QUESTION: Three gas pressures give three different charge-exchange cross-sections. Which one is right?

I send a beam of Ar⁺ ions at 500 eV through a cell of argon, so that most of the ions reach the wafer position as fast neutral atoms. The cell is 10 cm long and its gas is at 300 K. A Faraday cup at the wafer position collects the fast ions. A retarding grid keeps slow ions out of it, and neutral atoms give no current.

R is the ion current with gas divided by the ion current with the cell evacuated. The readings below are made for this exercise and rounded as data are:

p = 0.4 Pa:   R = 0.140
p = 0.8 Pa:   R = 0.030
p = 1.6 Pa:   R = 0.014

Each R has an independent standard uncertainty of 0.001. Two further errors are common to all readings:

• The zero of the ammeter may be displaced by a fixed current, the same with and without gas. Its standard uncertainty is 0.001 of the evacuated beam current.
• The pressure scale may be wrong by a common factor, with a standard uncertainty of 2 percent. The pressure ratios 1 : 2 : 4 are taken as exact.

I assumed that ions are lost by charge exchange alone, R = exp(−σN), with N the number of gas atoms per unit area along the beam. Solving for σ gives

0.4 Pa:   σ = 2.04 × 10⁻¹⁵ cm²
0.8 Pa:   σ = 1.82 × 10⁻¹⁵ cm²
1.6 Pa:   σ = 1.11 × 10⁻¹⁵ cm²

The spread is far beyond the pressure error. What is the cross-section, what is missing from my model, and can I bring the ion fraction at the wafer below 1 percent by adding gas?

ANSWER

The missing process is reionisation: a fast neutral atom can lose an electron in a later collision and become a fast ion again. Even a small cross-section for it matters once few ions are left. Your three readings suffice to infer both cross-sections and their errors.

1. The model

Two processes change the charge of a fast particle:

Ar⁺(fast) + Ar → Ar(fast) + Ar⁺(slow),   cross-section σ₁₀
Ar(fast) + Ar → Ar⁺(fast) + Ar + e⁻,   cross-section σ₀₁

The premises are that the beam enters as singly charged ions, that fast particles have charge 0 or +1, that none is scattered out of the beam, and that both cross-sections stay constant along the cell. The gas is ideal and uniform, so the column is N = pL/(k_B T). At the lowest pressure this gives N₁ = 9.66 × 10¹⁴ cm⁻².

Let F be the neutral fraction of the fast beam. Ions feed it and reionisation drains it:

dF/dN = σ₁₀(1 − F) − σ₀₁F,   F(0) = 0.

With S = σ₁₀ + σ₀₁ the right-hand side is σ₁₀ − S F, and the solution is

F = A [1 − exp(−S N)],   A = σ₁₀/S.

Without scattering loss, the cup measures R = 1 − F, that is

R = (1 − A) + A exp(−S N),   1 − A = σ₀₁/S.

The ion fraction therefore falls towards a floor σ₀₁/S. The floor is above zero whenever σ₀₁ > 0.

2. Why your cross-section shrinks with pressure

Insert F = 1 − R in the rate equation and divide by R:

−d(ln R)/dN = σ₁₀ − σ₀₁ F/(1 − F).

Your σ = −(ln R)/N is the average of this expression over the column from 0 to N. Since F rises with N, the subtracted term rises too, and the average falls. At N → 0 it equals σ₁₀. At large N, ln R tends to a constant and your σ falls as 1/N. So none of the three values is σ₁₀. Each lies below it.

3. Two readings give both cross-sections in closed form

Your second column is twice the first. Write y = S N₁ and x = exp(−y). Then

F₁ = A(1 − x)
F₂ = A(1 − x²) = F₁(1 + x).

The amplitude A cancels in the ratio:

x = F₂/F₁ − 1,   y = −ln x.

Putting x back into F₁ = A(1 − x) gives

A = F₁²/(2F₁ − F₂).

The cross-sections follow as

σ₁₀ = A y/N₁,   σ₀₁ = (1 − A) y/N₁.

With F₁ = 1 − R₁ = 0.860 and F₂ = 1 − R₂ = 0.970, the steps give

x = 0.1279
y = 2.056
A = 0.9861
σ₁₀ = 2.10 × 10⁻¹⁵ cm²
σ₀₁ = 2.95 × 10⁻¹⁷ cm²

The third reading has not been used yet, so it tests the model. At four times the first column the prediction is R = 1 − A(1 − x⁴) = 0.0141. It agrees with your 0.014 within the reading uncertainty.

4. How reading errors enter the two-reading result

Differentiate x = F₂/F₁ − 1 and use F₁ = A(1 − x):

δx = [δF₂ − (1 + x)δF₁]/[A(1 − x)].

Since δy = −δx/x,

δy = [(1 + x)δF₁ − δF₂]/[A x(1 − x)].

From A = F₁/(1 − x) one finds, after collecting the terms in δF₁,

δA = [δF₂ − 2x δF₁]/(1 − x)².

The reionisation cross-section is contained in N₁σ₀₁ = (1 − A)y, whose change is (1 − A)δy − y δA. Written as c₁δF₁ + c₂δF₂, its coefficients are

c₁ = (1 − A)(1 + x)/[A x(1 − x)] + 2xy/(1 − x)²
c₂ = −(1 − A)/[A x(1 − x)] − y/(1 − x)².

For independent errors of equal size u, the uncertainty is

u(σ₀₁) = u √(c₁² + c₂²)/N₁.

An error in R has the same size as the error in F, so u = 0.001. Your first two readings give c₁ = 0.834 and c₂ = −2.83, hence u(σ₀₁) = 3.1 × 10⁻¹⁸ cm², or 10 percent of σ₀₁.

Lower pressures would make this worse. The expansion

F = σ₁₀N − σ₁₀(σ₁₀ + σ₀₁)N²/2 + …

shows that σ₀₁ enters at second order in N. Correspondingly, for y → 0 the coefficients approach c₁ → 2/(A y) and c₂ → −1/(A y). Dividing by N₁σ₀₁ = (1 − A)y gives the relative error

u(σ₀₁)/σ₀₁ → √5 u/[A(1 − A)y²].

It grows as the inverse square of the pressure. For a pair at 0.04 Pa and 0.08 Pa with the same reading error, the full coefficients give an uncertainty 4.1 times as large as σ₀₁ itself. Such a pair could not distinguish this σ₀₁ from zero.

5. A fit to all three readings

The reading at 1.6 Pa lies close to the floor and fixes A almost directly. To use it, number the readings by their column in units of N₁, k = 1, 2, 4, and set f_k = 1 − x^k. With equal uncertainties, least squares minimises

Σ (F_k − A f_k)².

Setting the derivative with respect to A to zero gives

A = Σ F_k f_k / Σ f_k².

Setting the derivative with respect to y to zero gives

Σ (F_k − A f_k) k x^k = 0.

Inserting the first condition in the second leaves one equation for y. Its numerical solution is

y = 2.056,   A = 0.9862,

and therefore

σ₁₀ = 2.10 × 10⁻¹⁵ cm²
σ₀₁ = 2.93 × 10⁻¹⁷ cm².

For the errors, linearise the model about the fit. A change of the parameters alters the calculated F_k by f_k δA + h_k δy, with h_k = A k x^k. Define the sums

a = Σ f_k²,   b = Σ f_k h_k,   c = Σ h_k²,   D = ac − b².

Dropping products of a residual with a second derivative, the two least-squares conditions become

a δA + b δy = Σ f_k δF_k
b δA + c δy = Σ h_k δF_k.

Solving them and averaging over independent errors of size u gives

var(A) = u² c/D
var(y) = u² a/D
cov(A, y) = −u² b/D.

The covariance has to be kept, because both cross-sections depend on A and y together. From N₁σ₁₀ = A y and N₁σ₀₁ = (1 − A)y,

var(N₁σ₁₀) = u² [c y² − 2b A y + a A²]/D
var(N₁σ₀₁) = u² [c y² + 2b(1 − A)y + a(1 − A)²]/D.

The resulting reading uncertainties are

u(σ₁₀) = 9.4 × 10⁻¹⁸ cm², or 0.45 percent
u(σ₀₁) = 1.8 × 10⁻¹⁸ cm², or 6.2 percent.

The third reading has thus lowered the uncertainty of σ₀₁ below its two-reading value. As a check on the linearisation, I shifted each reading in turn by a tenth of its uncertainty and repeated the full fit. The combined response of σ₀₁ agrees with the formula within 1 percent.

6. The errors common to all readings

Ammeter zero. Let the meter add a current d I₀ to every reading, where I₀ is the true evacuated beam current. The ratio you form is (R + d)/(1 + d), and the neutral fraction you deduce is

1 − (R + d)/(1 + d) = (1 − R)/(1 + d) = F/(1 + d).

So a zero error divides all values of F by the same factor. The equation for y is linear and homogeneous in the F_k, and its solution does not change. S is therefore unaffected, while the correct A is (1 + d) times the fitted one. The corrected cross-sections are

σ₁₀(corrected) = (1 + d)σ₁₀
σ₀₁(corrected) = σ₀₁ − d σ₁₀.

The second line shows where the sensitivity lies: the small cross-section is shifted by a fraction d of the large one. An offset of d = σ₀₁/σ₁₀ = 1.4 percent would imitate the whole reionisation signal. With your standard uncertainty of 0.001 for d, the contribution to u(σ₀₁) is 2.1 × 10⁻¹⁸ cm².

Pressure scale. If the true columns are (1 + e) times the assumed ones, both cross-sections must be divided by 1 + e. The ratio σ₀₁/σ₁₀ and the floor σ₀₁/S do not change. To first order, your 2 percent passes directly into each cross-section.

Taking the three sources of error as independent, their squares add:

u²(σ₁₀) = u²(reading) + (σ₁₀ u_d)² + (σ₁₀ u_e)²
u²(σ₀₁) = u²(reading) + (σ₁₀ u_d)² + (σ₀₁ u_e)².

Here u_d and u_e are the standard uncertainties of d and e. For σ₁₀ the pressure scale is the largest contribution. For σ₀₁ it is the smallest.

7. What your data say

σ₁₀ = 2.10 × 10⁻¹⁵ cm², with standard uncertainty 4.3 × 10⁻¹⁷ cm²
σ₀₁ = 2.93 × 10⁻¹⁷ cm², with standard uncertainty 2.8 × 10⁻¹⁸ cm²

These are the parameters that the model assigns to readings made for an exercise. They are not measured cross-sections of argon.

For the wafer, the relevant quantity is the floor of the ion fraction:

1 − A = σ₀₁/S = 1.38 percent.

Its uncertainty comes from the readings and from the ammeter zero:

u(floor) = √[var(A) + (A u_d)²] = 0.13 percentage points.

At 1.6 Pa the calculated ion fraction exceeds the floor by A x⁴ = 0.026 percentage points. That is all that any further gas can remove in this model. Your goal of 1 percent lies below the fitted floor, by 3.0 standard uncertainties. With the fitted cross-sections, adding gas cannot reach it.

The comparison of the floor with your goal is plotted here as the ion fraction R against gas pressure, for the 10 cm cell at 300 K and the fitted cross-sections. The fitted curve follows your readings and levels off above the goal of 1 percent. With the same σ₁₀ but no reionisation, the ion fraction would keep falling and pass the goal between your second and third readings.

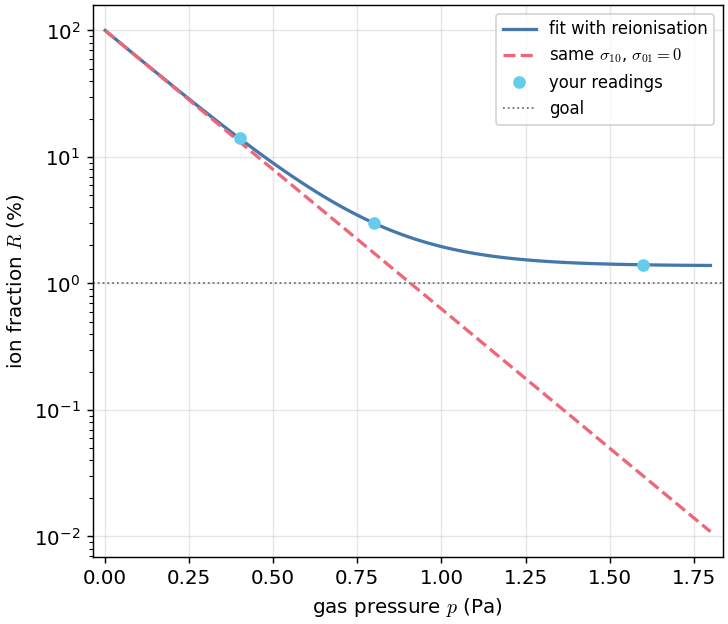

The remaining ions can be removed after the cell. A transverse electric field in an evacuated section deflects them and leaves the neutral atoms on their path. A gas column N′ behind the deflector creates new ions from the neutral beam. With F = 1 at its entrance, the same rate equation gives the ion fraction

R′ = (σ₀₁/S)[1 − exp(−S N′)],

which starts at zero and returns to the old floor as N′ grows. Setting R′ equal to your goal r gives the largest permitted column,

N′ = −(1/S) ln(1 − r S/σ₀₁) = 6.1 × 10¹⁴ cm⁻².